\section*{Fan constants from a one-fan test on an acid exhaust main}

Two identical scrubber fans draw from a common suction header on an acid exhaust main and discharge into a common header. When one fan stops, its damper isolates it. From the flows before and after the stop, and one pressure reading, the constants of the fans and of the duct system can be inferred.

\subsection*{The problem}

The readings below were made up for this exercise and rounded as data are. The pressure is the total-pressure rise from the suction header to the discharge header.

\begin{center}
\begin{tabular}{lcc}
State & Total flow (m$^3$/s) & Pressure rise (Pa) \\
\hline
Both fans running & 20.1 & 1790 \\
One fan, other isolated & 15.1 & 1030
\end{tabular}
\end{center}

Each flow has a standard uncertainty of 0.2 m$^3$/s and each pressure one of 10 Pa, rounding included. The four errors are taken as independent. Find the duct constant $R$, the fan constants $p_0$ and $b$, and their standard uncertainties. Use the one-fan pressure as a check, not as an input to the inference.

\subsection*{Model and premises}

Let $Q$ be the total volume flow and $q$ the flow through one running fan. The model is
\begin{equation}
\Delta p_{\mathrm{fan}} = p_0 - b q^2, \qquad
\Delta p_{\mathrm{duct}} = R Q^2, \qquad p_0,\,b,\,R>0 .
\end{equation}
Here $R$ covers all losses outside the two headers, and $b$ includes any quadratic loss in a fan's own branch. Gas density, fan speed and the settings of the duct dampers are the same in both states. The closed damper passes no flow, and intake and outlet have equal ambient pressure with no buoyancy contribution.

With both fans running, symmetry gives $q=Q_2/2$. With one running, $q=Q_1$. Equating the fan pressure to the duct loss gives
\begin{equation}
p_0=\left(R+\frac b4\right)Q_2^2, \qquad p_0=(R+b)Q_1^2 .
\end{equation}
The fraction of flow that remains is therefore
\begin{equation}
r=\frac{Q_1}{Q_2}=\sqrt{\frac{R+b/4}{R+b}} .
\end{equation}
Two differences locate this fraction:
\begin{equation}
1-r^2=\frac{3b/4}{R+b}>0, \qquad
r^2-\frac14=\frac{3R/4}{R+b}>0 .
\end{equation}
Hence $1/2<r<1$. The lower limit is approached as $R/b\to0$, the upper as $b/R\to0$.

\subsection*{Inversion}

The two-fan pressure $p_2$ fixes the duct constant, since $p_2=RQ_2^2$. Dividing the two differences above gives $b/R$, and the two-fan balance then gives $p_0=p_2+bQ_2^2/4$. The results are
\begin{equation}
R=\frac{p_2}{Q_2^2}, \qquad
b=4R\,\frac{1-r^2}{4r^2-1}, \qquad
p_0=p_2\,\frac{3r^2}{4r^2-1}.
\end{equation}

The readings give $r=$ 0.751, which lies within the permitted interval. Substitution gives

\begin{itemize}
\item $R=$ 4.43 Pa\,s$^2$/m$^6$,
\item $b=$ 6.14 Pa\,s$^2$/m$^6$,
\item $p_0=$ 2410 Pa.
\end{itemize}

\subsection*{How errors in the data carry through}

Small relative errors are differentials of logarithms. From $r=Q_1/Q_2$,
\begin{equation}
\delta\ln r=\delta\ln Q_1-\delta\ln Q_2 .
\end{equation}
Differentiating $\ln(b/R)=\ln 4+\ln(1-r^2)-\ln(4r^2-1)$ gives
\begin{equation}
\delta\ln\frac bR=-K\,\delta\ln r, \qquad
K=\frac{6r^2}{(1-r^2)(4r^2-1)} .
\end{equation}
The factor $K$ has a lower bound, which follows from
\begin{equation}
K-6=\frac{6(2r^2-1)^2}{(1-r^2)(4r^2-1)}\ge 0 .
\end{equation}
To first order, a relative error in $r$ thus becomes a relative error at least six times as large in $b/R$. Equality holds at $r^2=1/2$, where $b=2R$. Near either end of the interval $1/2<r<1$, $K$ grows without bound. For the present readings $K=$ 6.18.

The plot below shows $K$ as a function of $r$ alone, with the lower bound and the flow fraction of the present readings marked. The readings lie in the flat region around the minimum, where the amplification is close to its least possible value. Towards either end of the permitted interval the curve climbs steeply, so the same relative error in $r$ would leave $b/R$ much less certain.

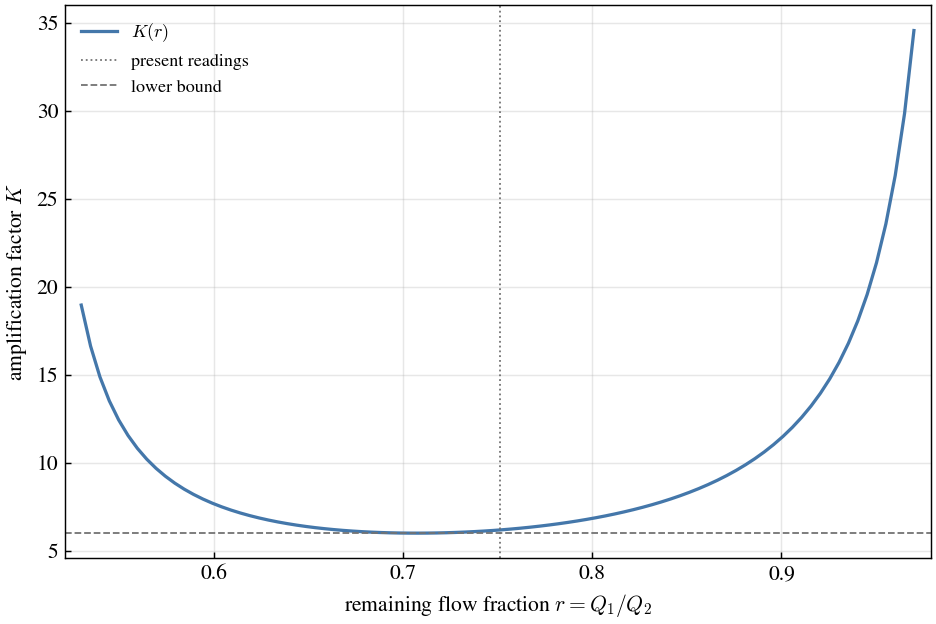

Since $\delta\ln R=\delta\ln p_2-2\,\delta\ln Q_2$, the errors of the three constants are
\begin{align}
\delta\ln R&=\delta\ln p_2-2\,\delta\ln Q_2,\\
\delta\ln b&=\delta\ln p_2+(K-2)\,\delta\ln Q_2-K\,\delta\ln Q_1,\\
\delta\ln p_0&=\delta\ln p_2-L\,(\delta\ln Q_1-\delta\ln Q_2),
\qquad L=\frac{2}{4r^2-1}.
\end{align}

Let $\epsilon_1=u(Q_1)/Q_1$, $\epsilon_2=u(Q_2)/Q_2$ and $\epsilon_p=u(p_2)/p_2$, where $u$ denotes a standard uncertainty. For independent errors the squares add:
\begin{align}
\left(\frac{u(R)}{R}\right)^2&=\epsilon_p^2+4\epsilon_2^2,\\
\left(\frac{u(b)}{b}\right)^2&=\epsilon_p^2+(K-2)^2\epsilon_2^2+K^2\epsilon_1^2,\\
\left(\frac{u(p_0)}{p_0}\right)^2&=\epsilon_p^2+L^2(\epsilon_1^2+\epsilon_2^2).
\end{align}

\begin{center}
\begin{tabular}{lccc}
Constant & Value & Standard uncertainty & Relative (\%) \\
\hline
$R$ (Pa\,s$^2$/m$^6$) & 4.43 & 0.092 & 2.1 \\
$b$ (Pa\,s$^2$/m$^6$) & 6.14 & 0.56 & 9.2 \\
$p_0$ (Pa) & 2410 & 65 & 2.7
\end{tabular}
\end{center}

The fan constant $b$ has the largest relative uncertainty of the three. Its largest contribution comes from $Q_1$.

The full inversion shows the effect of curvature. With $Q_1$ lowered by one standard uncertainty, $b$ becomes 6.66 Pa\,s$^2$/m$^6$. With $Q_1$ raised by the same amount, it becomes 5.66 Pa\,s$^2$/m$^6$. The upward change in $b$ is larger than the downward change, whereas the linear formula makes them equal.

\subsection*{A shared flow-meter error}

Independence matters in these formulas. Suppose instead that one meter measures both flows and multiplies each by the same factor $g$. Then $r$ is unchanged, while the inferred constants become
\begin{equation}
R\to\frac{R}{g^2},\qquad b\to\frac{b}{g^2},\qquad p_0\to p_0 .
\end{equation}
A shared gain error therefore leaves both $p_0$ and $b/R$ intact. The factor $K$ amplifies the part of the flow error that differs between the two states.

\subsection*{Checking the unused pressure}

The duct law predicts the one-fan pressure as
\begin{equation}
p_{1,\mathrm{pred}}=RQ_1^2=p_2r^2 .
\end{equation}
Its value is 1010 Pa, against a reading of 1030 Pa. The difference, reading minus prediction, has the standard uncertainty
\begin{equation}
u_\Delta=\sqrt{u(p_1)^2+p_{1,\mathrm{pred}}^2
\left(\epsilon_p^2+4\epsilon_1^2+4\epsilon_2^2\right)} .
\end{equation}
The difference is 20 Pa and $u_\Delta=$ 35 Pa, so the reading agrees with the duct law within one standard uncertainty.

This check tests the duct law with a common $R$. It does not test the quadratic shape of the fan curve: the prediction contains neither $p_0$ nor $b$, and two operating points determine those two constants.

\subsection*{What the lost fan means for dilution}

Let a contaminant enter the main at a steady volume rate $S$, the same in both states, and mix fully with contaminant-free air. If $Q$ is the total flow including $S$, with all volumes at the same temperature and pressure, the volume fraction is $c=S/Q$. Hence
\begin{equation}
\frac{c_1}{c_2}=\frac{Q_2}{Q_1}=\frac1r<2 .
\end{equation}
For these readings the loss of one fan removes 24.9 percent of the flow and multiplies the contaminant fraction by 1.33. The surviving fan carries 1.50 times its former flow.